\section*{Substrate leakage of a slab mode through a finite buried oxide}

\textbf{Conventions for all problems.} A slab waveguide is uniform along $y$ and $z$. The $x$ axis points down towards the substrate. The layers are the cover ($x<-d$, index $n_c$), the core ($-d<x<0$, index $n_1$), the buried oxide ($0<x<t$, index $n_2$) and the substrate ($x>t$, index $n_s$). All indices are real, all layers have permeability $\mu_0$, and $n_1>n_2\ge n_c$. The substrate is infinitely deep.

The field is transverse electric (TE), $E_y=E(x)\,e^{i\beta z-i\omega t'}$, where $t'$ is time. With the vacuum wavenumber $k_0=2\pi/\lambda$ and the effective index $N=\beta/k_0$, the condition $n_2<N<n_1$ and $N<n_s$ makes the following constants real and positive:
\begin{equation}
\kappa^2=k_0^2n_1^2-\beta^2,\quad \gamma^2=\beta^2-k_0^2n_2^2,\quad \gamma_c^2=\beta^2-k_0^2n_c^2,\quad k_s^2=k_0^2n_s^2-\beta^2 .
\label{eq:const}
\end{equation}
The loss coefficient $\alpha$ refers to power, $P(z)=P(0)\,e^{-\alpha z}$. Powers are given per unit width along $y$.

\subsection*{Problem 1 (6 marks): the mode over an infinitely thick oxide}

Let $t\to\infty$. (a) Find the field and the characteristic equation. (b) State when mode $m$ exists. (c) Express the field at the core--oxide interface through the peak amplitude $A$ of the core field.

\textbf{Solution.} (a) In each layer Maxwell's equations give $E''+(k_0^2n^2-\beta^2)E=0$. The tangential fields are $E_y$ and $H_z\propto E'$, so $E$ and $E'$ are continuous. A field that decays in the oxide and the cover has the form
\begin{equation}
E=A\cos(\kappa x+\phi)\ \ (-d<x<0),\qquad E=A\cos\phi\;e^{-\gamma x}\ \ (x>0),
\label{eq:field}
\end{equation}
and is proportional to $e^{\gamma_c(x+d)}$ in the cover. Continuity of $E'/E$ at $x=0$ gives $\kappa\tan\phi=\gamma$. At $x=-d$ it gives $\kappa\tan(\kappa d-\phi)=\gamma_c$. With
\begin{equation}
\phi=\arctan\frac{\gamma}{\kappa},\qquad \phi_c=\arctan\frac{\gamma_c}{\kappa},
\end{equation}
the two conditions combine to
\begin{equation}
G_0(\beta)\equiv\kappa d-\phi-\phi_c=m\pi,\qquad m=0,1,2,\dots
\label{eq:disp}
\end{equation}

(b) As $\kappa$ grows, $\beta$ falls, and so do $\gamma$ and $\gamma_c$. Both arctangents therefore fall and $G_0$ rises strictly with $\kappa$. It starts at $-\pi$ for $\kappa\to0$, which excludes negative $m$. At the cutoff $\gamma=0$ it reaches
\begin{equation}
G_{\max}=k_0d\sqrt{n_1^2-n_2^2}-\arctan\sqrt{\frac{n_2^2-n_c^2}{n_1^2-n_2^2}} .
\label{eq:cut}
\end{equation}
Mode $m$ exists if $G_{\max}>m\pi$, and it is then the one solution for that $m$.

(c) The interface field is $E(0)=A\cos\phi$. Since $\kappa^2+\gamma^2=k_0^2(n_1^2-n_2^2)$,
\begin{equation}
\frac{E(0)^2}{A^2}=\cos^2\phi=\frac{\kappa^2}{\kappa^2+\gamma^2}=\frac{\kappa^2}{k_0^2(n_1^2-n_2^2)} .
\label{eq:edge}
\end{equation}

\subsection*{Problem 2 (6 marks): guided power and effective thickness}

(a) Express the time-averaged energy flux along $z$ and along $x$ through $E(x)$. (b) Show that the mode of Problem 1 carries the power of a uniform layer with thickness $d_{\mathrm{eff}}=d+1/\gamma+1/\gamma_c$ and mean square field $A^2/2$.

\textbf{Solution.} (a) Faraday's law reads $\nabla\times\mathbf E=i\omega\mu_0\mathbf H$. It gives $H_x=-\beta E/(\omega\mu_0)$ and $H_z=E'/(i\omega\mu_0)$. The flux $\frac12\mathrm{Re}(\mathbf E\times\mathbf H^*)$ then has the components
\begin{equation}
S_z=\frac{\beta|E|^2}{2\omega\mu_0},\qquad S_x=\frac{\mathrm{Im}(E^*E')}{2\omega\mu_0} .
\label{eq:flux}
\end{equation}

(b) The core contributes
\begin{equation}
\int_{-d}^{0}\cos^2(\kappa x+\phi)\,dx=\frac d2+\frac{\sin2\phi+\sin(2\kappa d-2\phi)}{4\kappa}
=\frac d2+\frac{\sin2\phi+\sin2\phi_c}{4\kappa},
\end{equation}
where the last step uses (\ref{eq:disp}). From $\tan\phi=\gamma/\kappa$ follows $\cos\phi/\kappa=\sin\phi/\gamma$, so
\begin{equation}
\frac{\sin2\phi}{4\kappa}=\frac{\sin\phi\cos\phi}{2\kappa}=\frac{\sin^2\phi}{2\gamma} .
\end{equation}
The oxide tail contributes $\cos^2\phi/(2\gamma)$. The two terms add up to $1/(2\gamma)$. The same steps with $\phi_c$ and $\gamma_c$ give $1/(2\gamma_c)$ for the cover side. Hence
\begin{equation}
\int_{-\infty}^{\infty}E^2\,dx=\frac{A^2}{2}\,d_{\mathrm{eff}},\qquad
P=\frac{\beta A^2d_{\mathrm{eff}}}{4\omega\mu_0},\qquad d_{\mathrm{eff}}=d+\frac1\gamma+\frac1{\gamma_c} .
\label{eq:power}
\end{equation}

\subsection*{Problem 3 (7 marks): the oxide--substrate interface}

Now let $t$ be finite. An evanescent wave of amplitude $a$ at $x=t$ meets the substrate. (a) Find the reflected and transmitted amplitudes for real $\beta$. (b) Find the energy flux into the substrate and show that it equals the flux inside the oxide. (c) Find $E'/E$ at $x=0$.

\textbf{Solution.} (a) The fields are
\begin{equation}
E=a\,e^{-\gamma(x-t)}+b\,e^{\gamma(x-t)}\ \ (0<x<t),\qquad E=c\,e^{ik_s(x-t)}\ \ (x>t).
\label{eq:ab}
\end{equation}
The sign in the substrate exponent selects a wave that carries energy downwards. Continuity of $E$ and $E'$ requires $a+b=c$ and $-\gamma a+\gamma b=ik_sc$. The solution is
\begin{equation}
\frac ca=\frac{2\gamma}{\gamma-ik_s},\qquad \frac ba=r=\frac{\gamma+ik_s}{\gamma-ik_s},\qquad |r|=1 .
\label{eq:r}
\end{equation}

(b) In the substrate $\mathrm{Im}(E^*E')=k_s|c|^2$. With $\gamma^2+k_s^2=k_0^2(n_s^2-n_2^2)$, equation (\ref{eq:flux}) gives
\begin{equation}
S_x(t)=\frac{k_s|c|^2}{2\omega\mu_0}=\frac{2k_s\gamma^2|a|^2}{\omega\mu_0k_0^2(n_s^2-n_2^2)} .
\label{eq:sx}
\end{equation}
Inside the oxide the terms with $|a|^2$ and $|b|^2$ are real and drop out of $\mathrm{Im}(E^*E')$. What remains is
\begin{equation}
\mathrm{Im}(E^*E')=2\gamma\,\mathrm{Im}(a^*b)=2\gamma|a|^2\,\mathrm{Im}\,r=\frac{4\gamma^2k_s|a|^2}{\gamma^2+k_s^2}=k_s|c|^2 .
\end{equation}
The flux does not depend on $x$. It comes from the interference of the decaying and the growing exponential, because either one alone gives a real $E^*E'$.

(c) At $x=0$ the growing part is smaller than the decaying part by the factor
\begin{equation}
\rho=r\,e^{-2\gamma t},\qquad |\rho|=e^{-2\gamma t},
\label{eq:rho}
\end{equation}
and therefore
\begin{equation}
\frac{E'(0)}{E(0)}=-\gamma\,\frac{1-\rho}{1+\rho} .
\label{eq:log}
\end{equation}
For $\rho\to0$ this returns the value $-\gamma$ of Problem 1.

\subsection*{Problem 4 (6 marks): the leakage coefficient}

Use the energy balance to find $\alpha$ to leading order for a thick oxide.

\textbf{Solution.} No energy is absorbed above the plane $x=t$, and none escapes into the cover, where the field is evanescent to leading order. The power guided above this plane therefore changes as $dP/dz=-S_x(t)$, which gives
\begin{equation}
\alpha=\frac{S_x(t)}{P} .
\label{eq:balance}
\end{equation}
By (\ref{eq:log}) the substrate alters the boundary condition of the core by terms of order $\rho$. The core field and $P$ thus keep their values from Problems 1 and 2 as $\rho\to0$. The part of $P$ beyond $x=t$ that (\ref{eq:power}) includes is also of order $e^{-2\gamma t}$ relative to $P$. From $E(0)=a\,e^{\gamma t}(1+\rho)$ follows, to leading order,
\begin{equation}
|a|^2=E(0)^2e^{-2\gamma t}=\frac{A^2\kappa^2}{k_0^2(n_1^2-n_2^2)}\,e^{-2\gamma t} .
\label{eq:a}
\end{equation}
Insert (\ref{eq:a}) into (\ref{eq:sx}) and divide by $P$ from (\ref{eq:power}). The factors $\omega\mu_0$ and $A^2$ cancel, and the numerical factor is $2\times4=8$:
\begin{equation}
\alpha=\frac{8\,k_s\gamma^2\kappa^2\,e^{-2\gamma t}}{\beta\,d_{\mathrm{eff}}\,k_0^4\,(n_s^2-n_2^2)(n_1^2-n_2^2)} .
\label{eq:alpha}
\end{equation}
All constants on the right belong to the mode over an infinitely thick oxide.

\subsection*{Problem 5 (7 marks): the same result from a complex propagation constant}

Derive (\ref{eq:alpha}) again from the characteristic equation of the full layer stack, without an energy balance.

\textbf{Solution.} Replace the boundary value $\gamma$ at $x=0$ in (\ref{eq:disp}) by the value from (\ref{eq:log}):
\begin{equation}
G(\beta)\equiv\kappa d-\phi_c-\arctan\!\left(\frac{\gamma}{\kappa}\,\frac{1-\rho}{1+\rho}\right)=m\pi .
\label{eq:full}
\end{equation}
Its solution is complex, $\beta=\beta_0+\delta\beta$, where $\beta_0$ solves (\ref{eq:disp}). To first order in $\rho$ the boundary value is $\gamma-2\gamma\rho$, so
\begin{equation}
G=G_0+\frac{2\gamma\kappa\rho}{\kappa^2+\gamma^2} .
\end{equation}
The slope of $G_0$ follows from $d\kappa/d\beta=-\beta/\kappa$ and $d\gamma/d\beta=\beta/\gamma$:
\begin{equation}
\frac{d\phi}{d\beta}=\frac{\kappa\,\beta/\gamma+\gamma\,\beta/\kappa}{\kappa^2+\gamma^2}=\frac{\beta}{\kappa\gamma},\qquad
\frac{dG_0}{d\beta}=-\frac{\beta}{\kappa}\left(d+\frac1\gamma+\frac1{\gamma_c}\right)=-\frac{\beta d_{\mathrm{eff}}}{\kappa} .
\label{eq:slope}
\end{equation}
The effective thickness of Problem 2 appears again. Setting the first-order change of $G$ to zero yields
\begin{equation}
\delta\beta=\frac{2\gamma\kappa^2\rho}{\beta_0d_{\mathrm{eff}}(\kappa^2+\gamma^2)} .
\label{eq:db}
\end{equation}
The shift of $\beta$ also changes the exponent in $\rho$, by $-2(\beta_0/\gamma)\,t\,\delta\beta$. This correction is of order $t\,e^{-2\gamma t}$ and vanishes as $t\to\infty$.

The field varies as $e^{i\beta z}$ and the power as its squared modulus, so $\alpha=2\,\mathrm{Im}\,\delta\beta$. With
\begin{equation}
\mathrm{Im}\,\rho=\frac{2\gamma k_s}{\gamma^2+k_s^2}\,e^{-2\gamma t}
\end{equation}
the numerical factor is $2\times2\times2=8$. The sums $\kappa^2+\gamma^2$ and $\gamma^2+k_s^2$ turn into the two index differences, and (\ref{eq:alpha}) is recovered.

\subsection*{Problem 6 (5 marks): substrate index and oxide thickness}

(a) For a fixed mode and a fixed oxide, find the substrate index with the largest leakage. (b) Find the oxide thickness at which the leakage equals a prescribed $\alpha_{\mathrm{lim}}$. (c) Convert $\alpha$ to decibels per length.

\textbf{Solution.} (a) The substrate enters (\ref{eq:alpha}) through the factor $k_s/(\gamma^2+k_s^2)$. Its derivative with respect to $k_s$ is
\begin{equation}
\frac{d}{dk_s}\,\frac{k_s}{\gamma^2+k_s^2}=\frac{\gamma^2-k_s^2}{(\gamma^2+k_s^2)^2} ,
\end{equation}
which changes from positive to negative at $k_s=\gamma$. The leakage is largest there, and (\ref{eq:const}) gives the index
\begin{equation}
n_s^2=2N^2-n_2^2 .
\label{eq:nmax}
\end{equation}
Relative to this maximum, a substrate with another $k_s$ leaks by the fraction
\begin{equation}
\eta=\frac{2\gamma k_s}{\gamma^2+k_s^2} .
\label{eq:eta}
\end{equation}

(b) Write $\alpha=C\,e^{-2\gamma t}$, where $C$ does not depend on $t$. Then
\begin{equation}
t_{\mathrm{lim}}=\frac{1}{2\gamma}\ln\frac{C}{\alpha_{\mathrm{lim}}},\qquad
C=\frac{8}{N d_{\mathrm{eff}}}\,\frac{(k_s/k_0)(\gamma/k_0)^2(\kappa/k_0)^2}{(n_s^2-n_2^2)(n_1^2-n_2^2)} .
\label{eq:tlim}
\end{equation}
An added thickness $\ln(10)/(2\gamma)$ lowers the leakage by a factor of ten.

(c) Over a length $z$ the loss in decibels is $10\log_{10}e^{\alpha z}$. The loss per length is therefore
\begin{equation}
L=\frac{10}{\ln10}\,\alpha .
\label{eq:db2}
\end{equation}

\subsection*{Problem 7 (8 marks): a nitride-type slab on a thick oxide}

A slab of thickness $300$ nm lies on a buried oxide of $3000$ nm. The vacuum wavelength is $780$ nm. The model takes the assumed indices $n_1=2.0$ for the nitride-type core, $n_2=1.45$ for the oxide, $n_c=1.0$ for the cover and $n_s=3.7$ for the lossless substrate. (a) Show that the slab has one TE mode and find its constants. (b) Find the leakage. (c) Test (\ref{eq:alpha}) against the full equation (\ref{eq:full}) for an oxide of $1000$ nm. (d) Find the oxide thickness for a leakage of $0.01$ dB/m.

\textbf{Solution.} (a) Equation (\ref{eq:cut}) gives $G_{\max}=2.68$. This lies between $0$ and $\pi$, so the mode $m=0$ exists and is the only TE mode of the slab over an infinitely thick oxide. The numerical root of (\ref{eq:disp}) and the constants that follow from it are:

\begin{center}
\begin{tabular}{ll}
Quantity & Value \\ \hline
$N=\beta/k_0$ & $1.821$ \\
$\kappa/k_0$ & $0.827$ \\
$\gamma/k_0$ & $1.10$ \\
$\gamma_c/k_0$ & $1.52$ \\
$k_s/k_0$ & $3.22$ \\
$1/\gamma$ & $113$ nm \\
$1/\gamma_c$ & $81.6$ nm \\
$d_{\mathrm{eff}}$ & $494$ nm
\end{tabular}
\end{center}

(b) Equation (\ref{eq:tlim}) gives the prefactor $C=1.08 \times 10^{6}\ \mathrm{m^{-1}}$. The exponent is $2\gamma t=53.2$, and the exponential is $e^{-2\gamma t}=7.62 \times 10^{-24}$. The leakage coefficient is
\begin{equation}
\alpha=8.23 \times 10^{-18}\ \mathrm{m^{-1}},\qquad L=3.58 \times 10^{-17}\ \mathrm{dB/m} .
\end{equation}
By (\ref{eq:nmax}) the largest leakage for this mode and oxide would occur at $n_s=2.13$. The assumed substrate leaks by the fraction $\eta=0.612$ of that maximum.

The maximisation over the substrate index in Problem 6(a) is illustrated by the plot of $\eta$ from (\ref{eq:eta}) against $n_s$, with the mode held fixed at $N=1.821$ and the oxide at $3000$ nm. The leakage rises steeply once $n_s$ exceeds $N$, peaks at $n_s=2.13$ and then falls slowly, so the assumed substrate lies far out on the falling side.

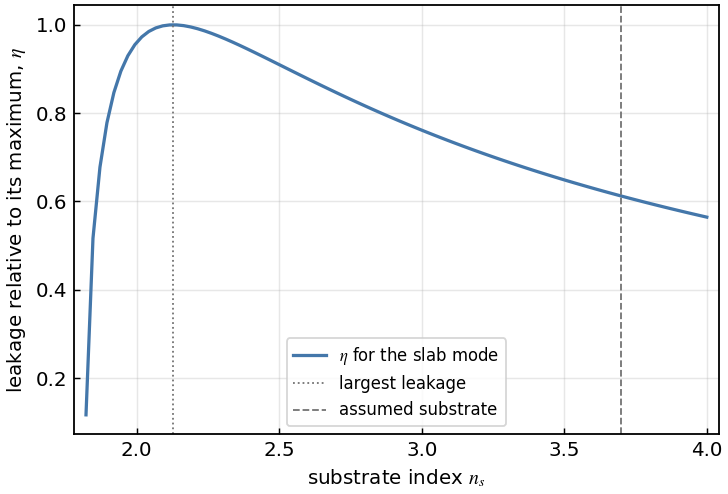

(c) Two Newton steps on (\ref{eq:full}), started at $\beta_0$ and taken with the slope (\ref{eq:slope}), give a complex $\beta$. For $t=1000$ nm twice its imaginary part is $0.0213\ \mathrm{m^{-1}}$. Equation (\ref{eq:alpha}) gives $0.0213\ \mathrm{m^{-1}}$. The two values agree to within one part in $100000$.

(d) Equations (\ref{eq:tlim}) and (\ref{eq:db2}) give $t_{\mathrm{lim}}=1130$ nm for $0.01$ dB/m. Each further $130$ nm of oxide lowers the leakage by a factor of ten. The dependence on thickness in this model is:

\begin{center}
\begin{tabular}{ll}
$t$ (nm) & $L$ (dB/m) \\ \hline
$1000$ & $0.0924$ \\
$2000$ & $1.82 \times 10^{-9}$ \\
$3000$ & $3.58 \times 10^{-17}$
\end{tabular}
\end{center}

The oxide of $3000$ nm is thicker than $t_{\mathrm{lim}}$, so the model slab meets the limit of $0.01$ dB/m for substrate leakage.